A crystal surface cut slightly off-axis is a staircase of atomic steps, and the terraces are never all equally wide. If an energy barrier hinders atoms from hopping down over a step edge, growth evens out the widths: a terrace that is too wide feeds mainly the step on its uphill side, which advances and narrows it. How much material does this take, and which staircase needs least? The curves come from a linear model of straight steps, with round parameters for no particular material: a barrier of 0.15 eV, 600 K, and deposition at $F=0.2$ monolayers (ML) per second.

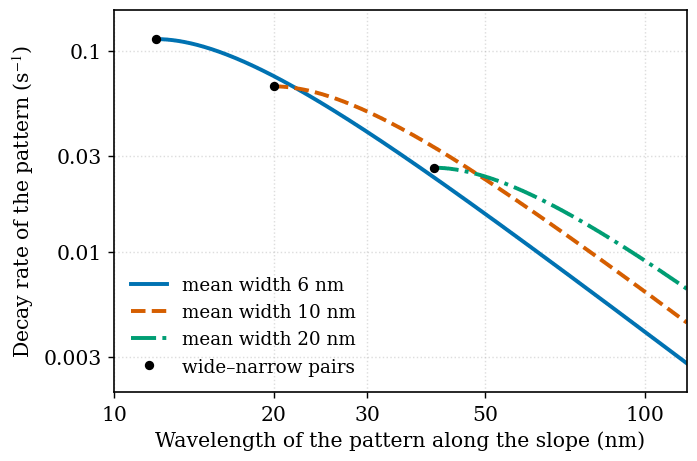

Each curve gives the rate $\sigma$ at which a small, wave-like variation in terrace width dies away. Shrinking it to a tenth takes a time $\ln 10/\sigma$, during which the film grows by

$$N=\frac{F\ln 10}{\sigma}=\frac{0.46\ \text{ML/s}}{\sigma}.$$

**A long pattern.** At a wavelength of 100 nm, I read $0.0090\pm0.0005\ \text{s}^{-1}$ on the teal curve and $0.0040\pm0.0002\ \text{s}^{-1}$ on the blue one:

- 20 nm terraces: $N=51\pm3$ ML
- 6 nm terraces: $N=115\pm6$ ML

The wide terraces save about 64 ML, with a reading error of roughly 7 ML.

**A short pattern.** At 20 nm, blue lies above the black dot where orange begins. Its rate, $0.075\pm0.004\ \text{s}^{-1}$, gives $N=6.1\pm0.3$ ML. Teal has no entry here: a pattern needs at least one wide and one narrow terrace, so each curve starts at twice its mean width.

**In between.** Follow the uppermost curve from left to right. Orange holds the lead between two crossings, whose wavelengths differ by a factor of a little over two. Put the rate at either crossing into the formula and you have the film thickness at which two staircases perform equally.

Why does the lead change hands? Smoothing needs a difference between neighbouring terraces. For mean width $w$ and wavelength $L$, this enters the rate as $1-\cos(2\pi w/L)$. At 100 nm that factor is 0.691 for the 20 nm terraces and 0.070 for the 6 nm ones, an advantage of 9.8. Yet the two readings differ only by a factor of 2.3. The missing factor, about 4.4 with a reading error of 0.3, is how much more weakly the barrier acts on the wide terraces. There the walk across the terrace counts for more beside the barrier, and the atoms divide more evenly between the two edges.

So 6 nm terraces suit the shortest patterns, 10 nm the middle range and 20 nm the longest. The long-pattern figures carry a condition: over 50 to 100 layers, the steps must stay straight and no islands may form, since the model leaves out both bending and nucleation.